\textbf{Lecturer:} Here is the problem. A long cylindrical hole of diameter $d=100$~nm, closed at the bottom, sits in a wafer at $T=900$~K. Silane reacts on its surfaces in steady state:
\begin{equation}
\mathrm{SiH_4 \rightarrow Si(s) + 2\,H_2}.
\end{equation}
At the mouth, $z=0$, the partial pressures are 80~Pa of SiH$_4$ (gas A) and 20~Pa of H$_2$ (gas B). At the bottom, $z=L$, that of SiH$_4$ is 30~Pa. The molecular masses are $m_A=32.117$~amu and $m_B=2.016$~amu. Find the total pressure at the bottom.

\textbf{Student:} It must be higher there. Each molecule that reacts is replaced by two.

\textbf{Lecturer:} That counts molecules made. Pressure also depends on how fast they leave. Take ideal gases at uniform $T$, no collisions between molecules, and diffuse re-emission from the walls at $T$. Both gases then fly along the same distribution of paths, and their speeds set the pace:
\begin{equation}
D_i=G\,\bar v_i,\qquad \bar v_i=\sqrt{\frac{8k_BT}{\pi m_i}},
\end{equation}
where the length $G$ depends on the hole alone. Counting flux as positive toward the bottom,
\begin{equation}
J_i=-\frac{D_i}{k_BT}\frac{dp_i}{dz}.
\end{equation}

\textbf{Student:} But you don't know where on the wall the silane reacts.

\textbf{Lecturer:} I don't need to. Whatever silane passes depth $z$ is consumed below it, and $\nu=2$ hydrogen molecules come back up for each one. So $J_B=-\nu J_A$ at every depth, which gives
\begin{equation}
\frac{dp_B}{dz}=-\nu\frac{D_A}{D_B}\frac{dp_A}{dz}
=-\nu\sqrt{\frac{m_B}{m_A}}\,\frac{dp_A}{dz}.
\end{equation}
Integrate from the mouth and add the change in $p_A$. With $p=p_A+p_B$,
\begin{equation}
p(z)-p(0)=\left[\nu\sqrt{\frac{m_B}{m_A}}-1\right]\left[p_A(0)-p_A(z)\right].
\end{equation}

\textbf{Student:} Then the numbers decide the sign.

\textbf{Lecturer:} They do. The first bracket is
\begin{equation}
2\sqrt{\frac{2.016~\mathrm{amu}}{32.117~\mathrm{amu}}}-1=-0.499,
\end{equation}
so
\begin{equation}
p(L)-p(0)=(-0.499)(80-30)~\mathrm{Pa}=-24.9~\mathrm{Pa}.
\end{equation}
The mouth is at 100~Pa, so the bottom is at $p(L)=75.1$~Pa. Hydrogen is fast enough to carry two molecules out on a smaller pressure difference than silane needs to bring one in.

Hydrogen gains only about half the pressure that silane loses, so the total falls all the way from the mouth, at the left of the plot, to the bottom, at the right. The three pressures are drawn against the drop in silane pressure, with the mouth held at 80~Pa of SiH$_4$ and 20~Pa of H$_2$.

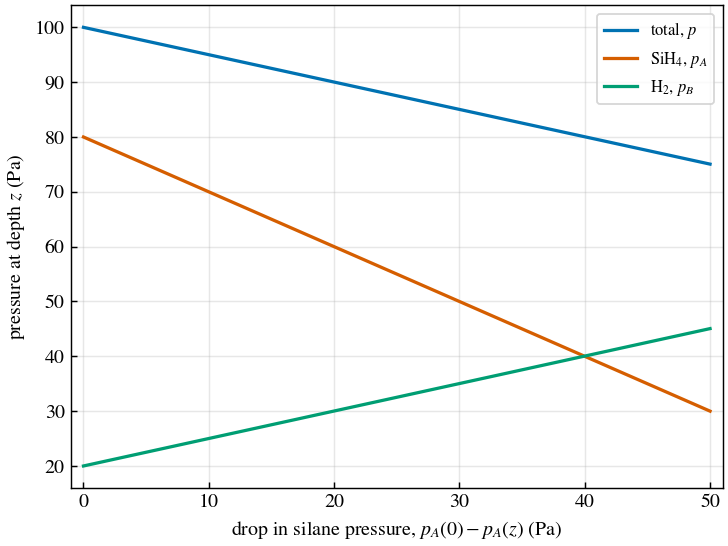

\textbf{Student:} Lower pressure at the bottom should suck gas in. Yet more molecules leave than enter!

\textbf{Lecturer:} Both halves of the count are right:
\begin{equation}
J_A+J_B=(1-\nu)J_A=-J_A.
\end{equation}
The net molecular flux runs outward, toward higher total pressure. Without collisions, each gas follows its own gradient, and the total pressure drives nothing.

\textbf{Student:} And if the molecules do collide?

\textbf{Lecturer:} Test it. Treat both gases as hard spheres with an assumed common diameter $\sigma=0.4$~nm. Silane has its shortest mean free path among hydrogen molecules, where the relative speed brings in a factor $\sqrt{1+m_A/m_B}$. Since $p$ is highest at the mouth, every mean free path in the hole is at least
\begin{equation}
\lambda_{\min}=\frac{k_BT}{\pi\sigma^2p(0)\sqrt{1+m_A/m_B}}=0.0601~\mathrm{mm}.
\end{equation}
That is more than a hundred times $d$, so in this model molecules meet the wall far more often than each other. The bottom pressure stands: 75.1~Pa, below the mouth pressure.